# Flux through a narrowing channel

Three model reaction channels share the same potential energy along a straight path $s$, with its saddle at $s=0$. They differ in how the harmonic valley across the path, with coordinate $y$, changes width. Motion is classical. The free energy $F(s)$ includes the sideways motion, and the one-way equilibrium flux through a plane of constant $s$ is proportional to $e^{-F(s)/k_BT}$. The letters in (b) don't follow the order of the numbers in (a).

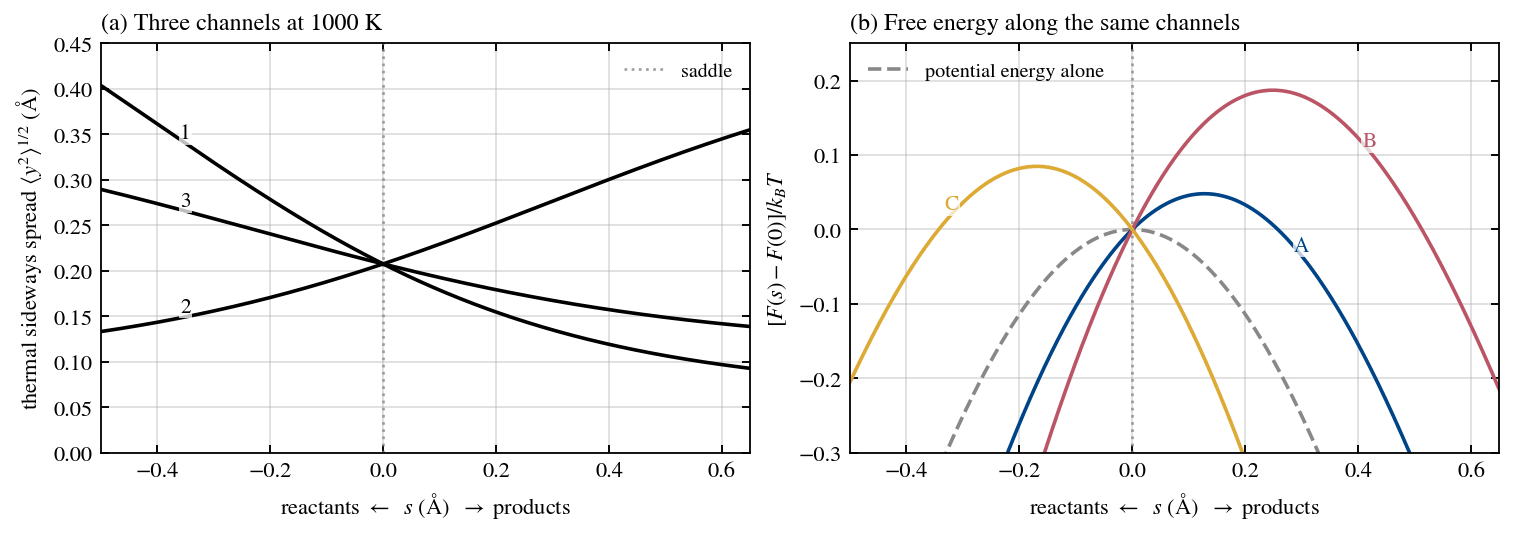

**Exercise.** For channel 1, by what percentage does the flux through the saddle plane exceed the smallest flux through any plane? How much of the narrowing's effect on that smallest flux is offset by the potential energy?

## Solution

**Find the partner curve.** Integrating over the Gaussian in $y$ gives a factor proportional to the spread $\sigma=\langle y^2\rangle^{1/2}$, so with $V$ the potential energy on the path,

$$\frac{F(s)-F(0)}{k_BT}=\frac{V(s)-V(0)}{k_BT}+\ln\frac{\sigma(0)}{\sigma(s)}.$$

At $s=0.2$ Å, curve 1 has fallen from 0.208 to about 0.155 Å, which contributes $\ln(0.208/0.155)\approx0.29$. The dashed curve contributes $-0.11$. The sum, 0.18, selects B.

**Compare the fluxes.** The smallest flux is at B's maximum, whose height is about 0.19. Since $e^{0.19}\approx1.21$, the saddle flux is about **21% larger**.

**Separate the two effects.** Below that maximum, near $s=0.25$ Å, curve 1 reads about 0.145 Å. Narrowing alone would multiply the flux by $0.145/0.208\approx0.70$, a logarithmic cost of 0.36. The dashed curve there is near $-0.18$, so the potential energy offsets **about half** of that cost.

The half has a simple origin. Near the saddle the narrowing term grows linearly with $s$, while the potential falls quadratically. Where their slopes cancel, the quadratic term is half the linear one. Panel (b) shows this for all three channels: compare each maximum's height above zero with the depth of the dashed curve directly beneath it.